\section*{Optimum halogen binding in a two-step vapour etch}

\subsection*{Premises and conventions}

A solid is exposed to two vapours at the same time. The first, a halogen source such as HF, modifies the surface by binding halogen to it. The second, a ligand donor, turns the modified material into a volatile product and so removes it. We seek the halogen binding energy at which this etch runs fastest, under four premises.

\textbf{P1 (sites).} The surface consists of equivalent, independent sites, each either bare or modified. Removal takes one formula unit from a modified site and exposes a bare site beneath it, so the number of sites is constant. Taking one formula unit from every site lowers the surface by a thickness $\ell$.

\textbf{P2 (steps).} A bare site is modified with probability $k_1$ per unit time, and a modified site undergoes removal with probability $k_2$ per unit time. Neither step is reversed. The temperature $T$ and the pressures of both vapours at the surface are constant during the etch, and the pressures are absorbed into $k_1$ and $k_2$.

\textbf{P3 (barriers).} The binding energy is the energy needed to detach one halogen atom from a modified site, so a larger value means a stronger bond. The variable $D$ is this energy minus its value on a reference surface. Stronger binding lowers the barrier $B_1$ of the step that forms the bond and raises the barrier $B_2$ of the step that removes the halogenated unit, both linearly:
\begin{equation}
B_1=E_1-aD,\qquad B_2=E_2+bD,\qquad a>0,\quad b>0.
\label{eq:barriers}
\end{equation}
Here $E_1$ and $E_2$ are the barriers on the reference surface, and $a$ and $b$ are pure numbers. These four constants are independent of $T$. The linear laws are taken to hold on an interval of $D$ in which both barriers are positive.

\textbf{P4 (rate constants).} Both steps follow the Arrhenius law, with prefactors $A_1$ and $A_2$ that depend on neither $D$ nor $T$. With $\beta=1/(k_BT)$, where $k_B$ is the Boltzmann constant,
\begin{equation}
k_1=A_1e^{-\beta(E_1-aD)},\qquad k_2=A_2e^{-\beta(E_2+bD)}.
\label{eq:rates}
\end{equation}

\subsection*{Step 1. The rate of two steps in series}

\begin{quote}
\textbf{Predict.} Let $\theta$ be the fraction of modified sites. Write down its rate of change. Will the steady removal rate per site lie between $k_1$ and $k_2$, or below both?
\end{quote}

Modification acts on the bare fraction $1-\theta$ and removal on the modified fraction $\theta$. By P1 and P2,
\begin{equation}
\frac{d\theta}{dt}=k_1(1-\theta)-k_2\theta .
\label{eq:balance}
\end{equation}
The right-hand side equals $-(k_1+k_2)(\theta-\theta_s)$ with $\theta_s=k_1/(k_1+k_2)$, so the solution is
\begin{equation}
\theta(t)=\theta_s+\left[\theta(0)-\theta_s\right]e^{-(k_1+k_2)t}.
\end{equation}
Every initial coverage relaxes to $\theta_s$, and from here on we work in this steady state. The number of formula units removed per site and per unit time is then
\begin{equation}
r=k_2\theta_s=k_1(1-\theta_s)=\frac{k_1k_2}{k_1+k_2},
\label{eq:serial}
\end{equation}
and the surface recedes at the velocity $v=\ell r$. Since $0<\theta_s<1$, the rate $r$ lies below both rate constants.

The reciprocal of Eq.~\eqref{eq:serial} is a sum:
\begin{equation}
\tau\equiv\frac1r=\frac1{k_1}+\frac1{k_2}.
\label{eq:tau}
\end{equation}
A step with constant probability $k$ per unit time has the waiting-time density $ke^{-kt}$, whose mean is $\int_0^\infty t\,ke^{-kt}\,dt=1/k$. Thus $\tau$ is the mean time a site needs to pass through both steps. Maximising $r$ is the same as minimising $\tau$.

\subsection*{Step 2. The condition for the maximum}

\begin{quote}
\textbf{Predict.} Raising $D$ shortens the wait for modification and lengthens the wait for removal. Is the total shortest when the two waits are equal? Differentiate Eq.~\eqref{eq:tau} before you decide.
\end{quote}

From Eq.~\eqref{eq:rates}, $1/k_1$ is proportional to $e^{-\beta aD}$ and $1/k_2$ to $e^{\beta bD}$. Each differentiation therefore multiplies the first term of $\tau$ by $-\beta a$ and the second by $\beta b$:
\begin{equation}
\frac{d\tau}{dD}=\beta\left(\frac{b}{k_2}-\frac{a}{k_1}\right),\qquad
\frac{d^2\tau}{dD^2}=\beta^2\left(\frac{a^2}{k_1}+\frac{b^2}{k_2}\right)>0 .
\label{eq:derivs}
\end{equation}
The second derivative is positive, so $\tau$ is strictly convex. As a function on the whole real line it grows without bound in both directions, through $1/k_1$ for $D\to-\infty$ and through $1/k_2$ for $D\to+\infty$. It therefore has one minimum, at a value $D^*$ where the first derivative vanishes. Setting $a/k_1=b/k_2$ gives the central result:
\begin{equation}
\boxed{\;\frac{k_1}{k_2}=\frac ab\quad\text{at } D=D^*\;}
\label{eq:optimum}
\end{equation}
The rate rises with $D$ below $D^*$ and falls above it. If $D^*$ lies inside the interval of P3, it is the optimum binding. If it lies outside, the fastest etch within the interval is at the end nearest to $D^*$.

At the optimum the two waits change with $D$ by equal and opposite amounts. The waits themselves stand in the ratio $b/a$, so they are equal when $a=b$ and unequal otherwise. The step whose barrier is more sensitive to $D$ is the faster one at the peak.

\subsection*{Step 3. The coverage at the optimum}

\begin{quote}
\textbf{Predict.} Suppose $a>b$. Is the best surface mostly bare or mostly modified? Which of the two rate constants has the greater influence on $r$ there?
\end{quote}

Define the fractions
\begin{equation}
p=\frac{a}{a+b},\qquad q=\frac{b}{a+b},\qquad p+q=1,\qquad qa=pb .
\label{eq:pq}
\end{equation}
A star marks a value at $D^*$. Inserting Eq.~\eqref{eq:optimum} into $\theta_s=k_1/(k_1+k_2)$ gives
\begin{equation}
\theta_s^*=p .
\end{equation}
For $a>b$ the best surface is more than half modified. This coverage is fixed by the two slopes, whatever the prefactors and the temperature.

To find the influence of each step, take the differential of $\ln r=-\ln\tau$ and use $d(1/k_i)=-(1/k_i)\,d\ln k_i$:
\begin{equation}
d\ln r=\frac{r}{k_1}\,d\ln k_1+\frac{r}{k_2}\,d\ln k_2
=(1-\theta_s)\,d\ln k_1+\theta_s\,d\ln k_2 .
\label{eq:control}
\end{equation}
The second form follows from Eq.~\eqref{eq:serial}. Each step is weighted by the fraction of sites waiting for it, so for $a>b$ removal has the greater weight at the optimum. For a change of $D$, Eq.~\eqref{eq:control} becomes
\begin{equation}
\frac{d\ln r}{dD}=\beta\left[a(1-\theta_s)-b\,\theta_s\right].
\label{eq:slope}
\end{equation}
This slope tends to $\beta a$ on a bare surface and to $-\beta b$ on a fully modified one, and it passes through zero at $\theta_s=p$. Where $k_1=k_2$ the coverage is $1/2$ and the slope is $\beta(a-b)/2$. For $a>b$ the rate is still rising at that point.

\subsection*{Step 4. The position of the optimum}

\begin{quote}
\textbf{Predict.} Turn Eq.~\eqref{eq:optimum} into a formula for $D^*$. How does its distance from the crossing point, where $k_1=k_2$, depend on temperature?
\end{quote}

Dividing the two rate constants of Eq.~\eqref{eq:rates} gives
\begin{equation}
\frac{k_1}{k_2}=\frac{A_1}{A_2}\exp\left\{\beta\left[E_2-E_1+(a+b)D\right]\right\},
\label{eq:ratio}
\end{equation}
which increases strictly with $D$. Set it equal to $a/b$ and take the logarithm:
\begin{equation}
\beta\left[E_2-E_1+(a+b)D^*\right]=\ln\frac{aA_2}{bA_1}.
\end{equation}
Solving for $D^*$,
\begin{equation}
D^*=\frac{1}{a+b}\left[E_1-E_2+k_BT\ln\frac{aA_2}{bA_1}\right].
\label{eq:Dstar}
\end{equation}
The crossing point $D_c$ follows in the same way, with Eq.~\eqref{eq:ratio} set equal to 1:
\begin{equation}
D_c=\frac{1}{a+b}\left[E_1-E_2+k_BT\ln\frac{A_2}{A_1}\right],\qquad
D^*-D_c=\frac{k_BT}{a+b}\ln\frac ab .
\label{eq:Dc}
\end{equation}
The distance is proportional to $T$, and for $a>b$ the peak lies on the strong-binding side of the crossing. Equation~\eqref{eq:Dstar} also shows that raising $A_1$ moves the optimum to weaker binding, while raising $A_2$ moves it to stronger binding.

\subsection*{Step 5. The height of the peak}

\begin{quote}
\textbf{Predict.} One product of powers of $k_1$ and $k_2$, with exponents that add to 1, does not depend on $D$. Find it, and use it to obtain $r^*$ without substituting Eq.~\eqref{eq:Dstar}.
\end{quote}

In the product $k_1^qk_2^p$ the binding energy enters through the factor $e^{\beta(qa-pb)D}$, which equals 1 by Eq.~\eqref{eq:pq}. Hence, at every $D$,
\begin{equation}
K\equiv k_1^qk_2^p=A_1^qA_2^p\,e^{-\beta E^*},\qquad
E^*\equiv qE_1+pE_2=\frac{bE_1+aE_2}{a+b}.
\label{eq:K}
\end{equation}
At the optimum, Eq.~\eqref{eq:serial} with $\theta_s=p$ gives
\begin{equation}
k_1^*=\frac{r^*}{q},\qquad k_2^*=\frac{r^*}{p}.
\label{eq:kstar}
\end{equation}
Inserting these into the product and using $p+q=1$ yields $K=r^*/(p^pq^q)$. The peak rate is therefore
\begin{equation}
r^*=p^pq^q\,A_1^qA_2^p\,e^{-\beta E^*}.
\label{eq:rstar}
\end{equation}

\begin{quote}
\textbf{Predict.} How much faster is the etch at the optimum than at the crossing point? Can the gain be made arbitrarily large by making $a$ and $b$ very different?
\end{quote}

At the crossing point both rate constants equal $K$, so the rate is $r_c=K/2$ and
\begin{equation}
\frac{r^*}{r_c}=2p^pq^q .
\label{eq:gain}
\end{equation}
The logarithm of $p^pq^q$ is $f(p)=p\ln p+(1-p)\ln(1-p)$. Its derivative, $\ln[p/(1-p)]$, is negative for $p<1/2$ and positive for $p>1/2$. Thus $f$ has its minimum $-\ln2$ at $p=1/2$ and rises towards 0 as $p$ approaches 0 or 1. It follows that $1\le r^*/r_c<2$, with equality for $a=b$. Choosing equal rate constants costs less than a factor of 2 in rate for any positive slopes.

\subsection*{Step 6. The shape of the peak}

\begin{quote}
\textbf{Predict.} Measure the rate in units of $r^*$ and the binding energy from $D^*$ in units of $k_BT$. Which parameters remain? For $a>b$, is it worse to bind too weakly or too strongly by the same amount?
\end{quote}

Put $u=\beta(D-D^*)$. By Eqs.~\eqref{eq:rates} and \eqref{eq:kstar}, $k_1=(r^*/q)e^{au}$ and $k_2=(r^*/p)e^{-bu}$. Adding the reciprocals gives
\begin{equation}
\frac{r^*}{r}=g(u),\qquad g(u)=q\,e^{-au}+p\,e^{bu}.
\label{eq:shape}
\end{equation}
The prefactors and reference barriers have dropped out, and the two slopes fix the shape. Define selectivity as a ratio of etch velocities under the same conditions. Then $g(u)$ is the selectivity of the optimum surface against a surface that differs from it in $D$ and shares all its other parameters.

At the peak $g(0)=1$, $g'(0)=pb-qa=0$ and $g''(0)=qa^2+pb^2=ab$. Taylor expansion of $1/g$ therefore gives
\begin{equation}
\frac{r}{r^*}=1-\frac{ab}{2}u^2+O(u^3).
\end{equation}
To compare the two sides, take a displacement $w>0$ in each direction and use $qa=pb=ab/(a+b)$:
\begin{equation}
\begin{aligned}
g(-w)-g(w)&=2\left[q\sinh(aw)-p\sinh(bw)\right]\\
&=\frac{2abw}{a+b}\left[\frac{\sinh(aw)}{aw}-\frac{\sinh(bw)}{bw}\right].
\end{aligned}
\label{eq:asym}
\end{equation}
The function $\sinh z/z$ increases for $z>0$, because its power series in $z^2$ has positive coefficients. For $a>b$ the bracket is positive, so binding too weakly costs more rate than binding too strongly by the same amount. For $a<b$ the order is reversed.

\subsection*{Step 7. The effect of temperature}

\begin{quote}
\textbf{Predict.} Define the apparent activation energy as $E_{\mathrm{app}}=-\partial\ln r/\partial\beta$ at fixed $D$. On the optimum surface, does it equal $B_1$, $B_2$, their sum or a mean of the two?
\end{quote}

By P3 and P4, $\partial\ln k_i/\partial\beta=-B_i$. Equation~\eqref{eq:control} then gives a weighted mean:
\begin{equation}
E_{\mathrm{app}}=(1-\theta_s)B_1+\theta_sB_2 .
\end{equation}
At the optimum the weights are $q$ and $p$, and the terms in $D^*$ cancel:
\begin{equation}
E_{\mathrm{app}}^*=q(E_1-aD^*)+p(E_2+bD^*)=E^* .
\end{equation}
The energy in the exponent of Eq.~\eqref{eq:rstar} is thus also the apparent activation energy of a fixed surface at the temperature for which that surface is optimal. The optimum itself moves with temperature. From Eq.~\eqref{eq:Dstar},
\begin{equation}
\frac{dD^*}{dT}=\frac{k_B}{a+b}\ln\frac{aA_2}{bA_1},
\label{eq:drift}
\end{equation}
so heating favours stronger binding when $aA_2>bA_1$ and weaker binding when $aA_2<bA_1$.

\subsection*{Step 8. Tuning the binding by alloying}

Consider a mixed oxide of two cations, and let $x$ be the fraction of the cation that binds the halogen more strongly. Take the end member $x=0$ as the reference surface, and add a fifth premise.

\textbf{P5 (alloy).} All sites of the alloy share one binding energy,
\begin{equation}
D=x\Delta,\qquad 0\le x\le1,\qquad \Delta>0,
\end{equation}
and this range lies within the interval of P3. The parameters $A_1$, $A_2$, $E_1$, $E_2$, $a$, $b$ and $\ell$ are the same at every composition.

\begin{quote}
\textbf{Predict.} What must the rate constants of the two end members satisfy if some alloy is to etch faster than both?
\end{quote}

The peak lies at $x^*=D^*/\Delta$ and the crossing at $x_c=D_c/\Delta$. Since $k_1/k_2$ increases strictly with $x$, the condition $0<x^*<1$ is equivalent to
\begin{equation}
\left.\frac{k_1}{k_2}\right|_{x=0}<\frac ab<\left.\frac{k_1}{k_2}\right|_{x=1}.
\label{eq:interior}
\end{equation}
When this holds, the alloy of composition $x^*$ etches faster than either end member. Otherwise the rate is monotonic in $x$.

\begin{quote}
\textbf{Predict.} Replace the shared binding energy by a different premise: each cation keeps the binding energy of its own end member, and the two kinds are placed at random. Does the maximum survive?
\end{quote}

Each site now recedes through a column of cations, of which a fraction $1-x$ has the mean removal time $\tau(0)$ and a fraction $x$ has the mean removal time $\tau(\Delta)$. The times add along the column. By the law of large numbers, the long-time rate $r_{\mathrm{loc}}$ of this local-binding model obeys
\begin{equation}
\frac1{r_{\mathrm{loc}}}=(1-x)\,\tau(0)+x\,\tau(\Delta).
\label{eq:local}
\end{equation}
The right-hand side is linear in $x$, so $r_{\mathrm{loc}}$ stays between the end-member rates and no alloy is faster than both. Moreover, the strict convexity in Eq.~\eqref{eq:derivs} gives $\tau(x\Delta)<(1-x)\tau(0)+x\tau(\Delta)$ for $0<x<1$. An alloy that obeys P5 therefore etches faster than the local-binding alloy of the same composition. The peak in composition rests on P5, which supplies sites of intermediate binding energy.

\subsection*{Numerical illustration: a model HfO$_2$--ZrO$_2$ alloy}

Take a model alloy of the HfO$_2$--ZrO$_2$ kind that obeys P1 to P5, fluorinated by HF and cleared by a ligand donor at $T=600$~K, where $k_BT=51.7$~meV. The fraction $x$ refers to whichever cation is given the stronger bond to fluorine; the model leaves open whether this is Hf or Zr. All the following parameters are assumed, so the results belong to the model and are not properties of the real oxides:
\begin{itemize}
\item modification: $A_1=1.0 \times 10^{6}$~s$^{-1}$, $E_1=0.80$~eV and $a=0.6$;
\item removal: $A_2=1.0 \times 10^{8}$~s$^{-1}$, $E_2=0.95$~eV and $b=0.2$;
\item range of binding energy $\Delta=0.3$~eV and layer thickness $\ell=0.3$~nm.
\end{itemize}
At $x=1$ the barriers are $B_1=0.62$~eV and $B_2=1.01$~eV. Both barriers are positive at both ends, and hence throughout the range, as P3 requires. Equation~\eqref{eq:rates} gives $k_1/k_2=0.182$ at $x=0$ and $k_1/k_2=18.9$ at $x=1$.

\begin{quote}
\textbf{Predict.} With $a/b=3.0$, is there a fastest alloy between the end members? On which side of the crossing does it lie, and what fraction of its surface is fluorinated?
\end{quote}

The two end ratios enclose $a/b$, so Eq.~\eqref{eq:interior} is satisfied. Equation~\eqref{eq:Dstar} gives $D^*=0.181$~eV, or $x^*=0.604$. Equation~\eqref{eq:Dc} puts the crossing at weaker binding, $D_c=0.110$~eV, or $x_c=0.367$. The fluorinated fraction at the peak is $p=0.75$. Equations~\eqref{eq:rates} and \eqref{eq:serial} give the following values.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Surface & $x$ & $k_1$ (s$^{-1}$) & $k_2$ (s$^{-1}$) & $\theta_s$ & $r$ (s$^{-1}$) & $v$ (nm/s)\\
\hline
Weak end & $0$ & $0.191$ & $1.05$ & $0.154$ & $0.161$ & $0.0484$\\
Crossing & $0.367$ & $0.684$ & $0.684$ & $0.500$ & $0.342$ & $0.103$\\
Optimum & $0.604$ & $1.56$ & $0.520$ & $0.750$ & $0.390$ & $0.117$\\
Strong end & $1$ & $6.20$ & $0.328$ & $0.950$ & $0.312$ & $0.0936$\\
\hline
\end{tabular}
\end{center}

The closed form \eqref{eq:rstar}, with $E^*=0.9125$~eV, gives $r^*=0.390$~s$^{-1}$, in agreement with the table. The optimum is faster than the crossing by the factor $2p^pq^q=1.14$. By Eq.~\eqref{eq:shape}, its selectivity is $2.42$ against the weak-binding end member and $1.25$ against the strong-binding one. At the same composition the local-binding model of Eq.~\eqref{eq:local} gives $r_{\mathrm{loc}}=0.228$~s$^{-1}$, between the two end-member rates.

\begin{quote}
\textbf{Predict.} Consider the compositions that reach at least $9/10$ of the peak rate. Is this window centred on $x^*$? Which way does $x^*$ move on heating?
\end{quote}

The edges of the window solve $g(u)=10/9$. The two roots are $u=-1.24$ and $u=1.48$, and $x=x^*+uk_BT/\Delta$ converts them to $x=0.390$ and $x=0.859$. The window extends $0.213$ in composition towards weaker binding and $0.255$ towards stronger binding. It is wider on the strong side, as Eq.~\eqref{eq:asym} requires for $a>b$.

The plot below shows the removal rate per site against composition at $T=600$~K, with $a=0.6$, $b=0.2$ and the other parameters as listed above. With a shared binding energy, $r$ peaks at $x^*=0.604$, on the strong-binding side of the crossing at $x_c=0.367$, and the window is the range in which it lies above the horizontal line. The local-binding rate $r_{\mathrm{loc}}$ joins the same two end members but rises monotonically and stays below $r$ at every composition between them.

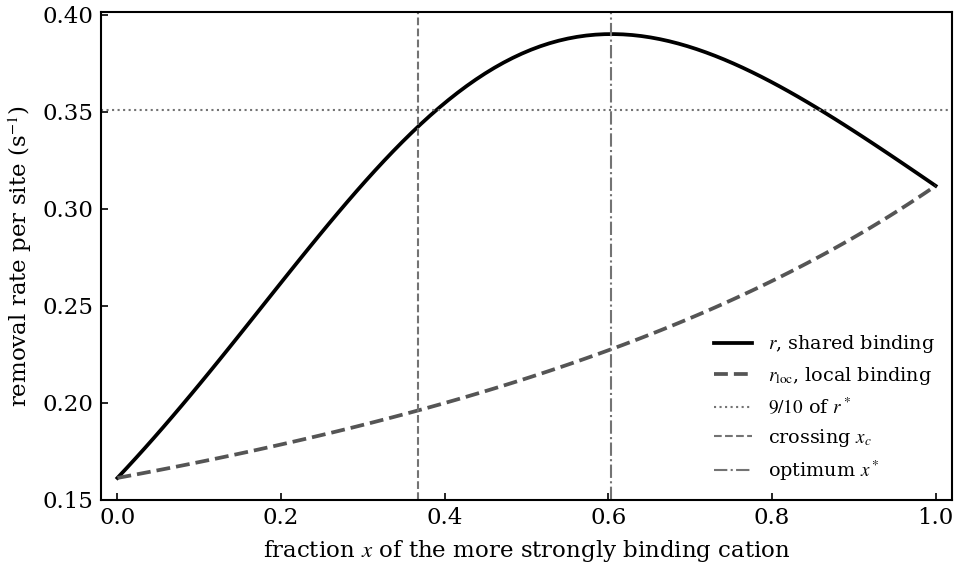

Since $aA_2>bA_1$, Eq.~\eqref{eq:drift} gives a positive drift, $dD^*/dT=0.614$~meV/K. At $T=650$~K the fastest alloy of the model has moved to $x^*=0.706$, where the rate constants again stand in the ratio $k_1/k_2=a/b$ and the fluorinated fraction is again $0.75$.